Dear colleague,

You asked whether Oatley's rule can be trusted for argon passing through your pressure-control valve and pump adaptor. The assumption to examine is the one about the junction.

**Where it enters**

Take free-molecular flow, walls that re-emit every molecule with a cosine distribution, equal bores, and a uniform cosine stream at the inlet. $W_i$ is the transmission probability of duct $i$ alone, for such a stream at either end. If the stream is made uniform and cosine again at the junction, each crossing there has probability $W_i$ of passing duct $i$ and $1-W_i$ of coming back. Summing over the returns,

$$W=W_1W_2\sum_{n=0}^{\infty}\left[(1-W_1)(1-W_2)\right]^n=\frac{W_1W_2}{W_1+W_2-W_1W_2},$$

so that $1/W-1=\sum_i(1/W_i-1)$. Repeating the step extends the sum to more ducts.

**Dropping it**

Without re-randomisation, two coaxial cylinders of equal bore are one tube of length $L_1+L_2$. So we need $W(\ell)$ for a single tube, with $\ell=L/R$ and $R$ the bore radius.

With distances in units of $R$, the fraction of a cosine stream passing directly between two equal coaxial discs a distance $x$ apart is

$$F(x)=1+\tfrac{x^2}{2}-x\sqrt{1+\tfrac{x^2}{4}}=1-x+\tfrac{x^2}{2}-\tfrac{x^3}{8}+\dots$$

By reciprocity, a wall point at distance $x$ from an end sends the fraction $-F'(x)/2$ directly out through it. Let $p(z)$ be the probability that a molecule leaving the wall at $z$ finally exits at the far end. Exchanging the ends gives $p(z)+p(\ell-z)=1$, so $p=\tfrac12+g$ with $g$ odd about the middle, and

$$g(z)=\tfrac14\left[F'(z)-F'(\ell-z)\right]+\tfrac12\int_0^\ell F''(|z-z'|)\,g(z')\,dz'.$$

The constant part of $F''$ integrates the odd $g$ to zero, which leaves $g=\tfrac12(z-\ell/2)+O(\ell^2)$. Then

$$W=\frac{1+F(\ell)}{2}-\int_0^\ell F'g\,dz=1-\frac{\ell}{2}+\frac{\ell^2}{4}-\frac{5\ell^3}{48}+O(\ell^4),$$

where the integral supplies $-\ell^3/24$. Inverting,

$$\frac1W-1=\frac{\ell}{2}-\frac{\ell^3}{48}+O(\ell^4).$$

The quadratic term cancels. The cubic term is not additive, and it gives the first correction:

$$\frac1W-1=\sum_{i=1}^{2}\left(\frac1{W_i}-1\right)-\frac{\ell_1\ell_2(\ell_1+\ell_2)}{16}+O(\ell^4).$$

**Your line**

I model the open valve as a bare cylinder, its plate withdrawn from the bore. Both bores are 250 mm; the assumed lengths are 20 mm for the valve and 30 mm for the adaptor. Then $\ell_1=0.160$ and $\ell_2=0.240$.

| Quantity | Value |
|---|---|
| Oatley's $W$ | 0.834 |
| Leading correction to $1/W-1$ | −9.6 × 10⁻⁴ |
| Correction from solving the equation for $g$ numerically | −7.4 × 10⁻⁴ |

The last two rows differ through the higher powers of $\ell$. With the numerical solution, the single tube transmits 0.062 % more than the rule predicts.

The tube length $\ell$ is varied in the plot, which shows how far $1/W-1$ for a single tube departs from the additive term $\ell/2$. The points are the numerical solutions for the valve, the adaptor and the two joined as one tube, at $\ell=0.160$, 0.240 and 0.400; the longest tube lies visibly above the cubic term. The correction to the rule is the departure of the joined tube minus those of its two parts.

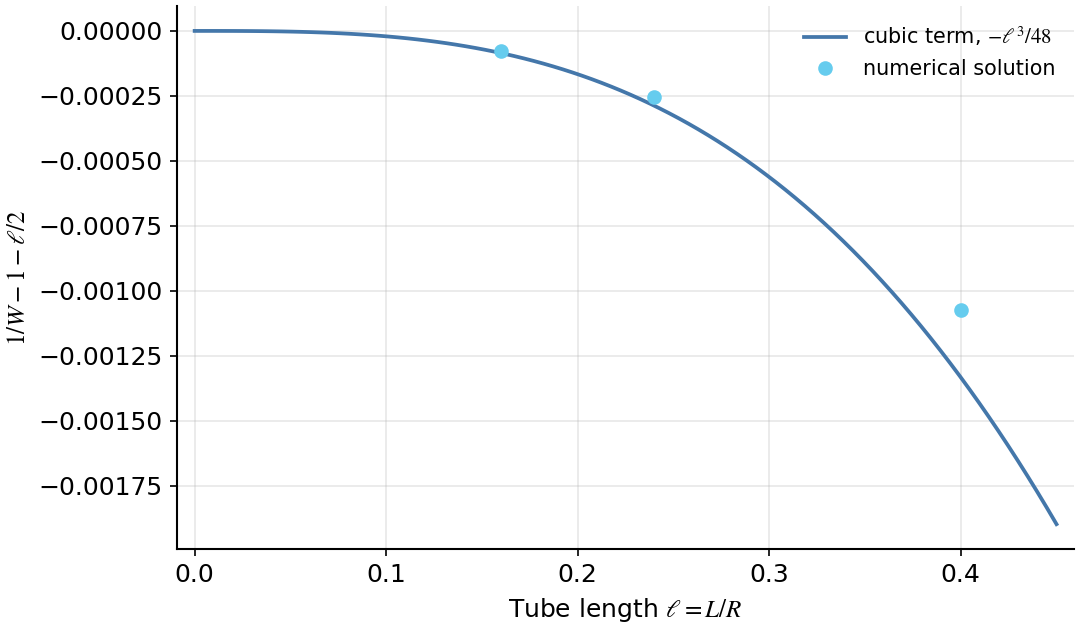

For argon at 300 K, the conductance is $C=WA\bar v/4$, with $A=\pi R^2$, $\bar v=\sqrt{8k_BT/\pi m}$ and $m$ the atomic mass. The rule gives 4.08 m³/s, and dropping re-randomisation adds 0.0025 m³/s. In this model, the rule therefore understates the conductance by that amount.

With best wishes,

Your theorist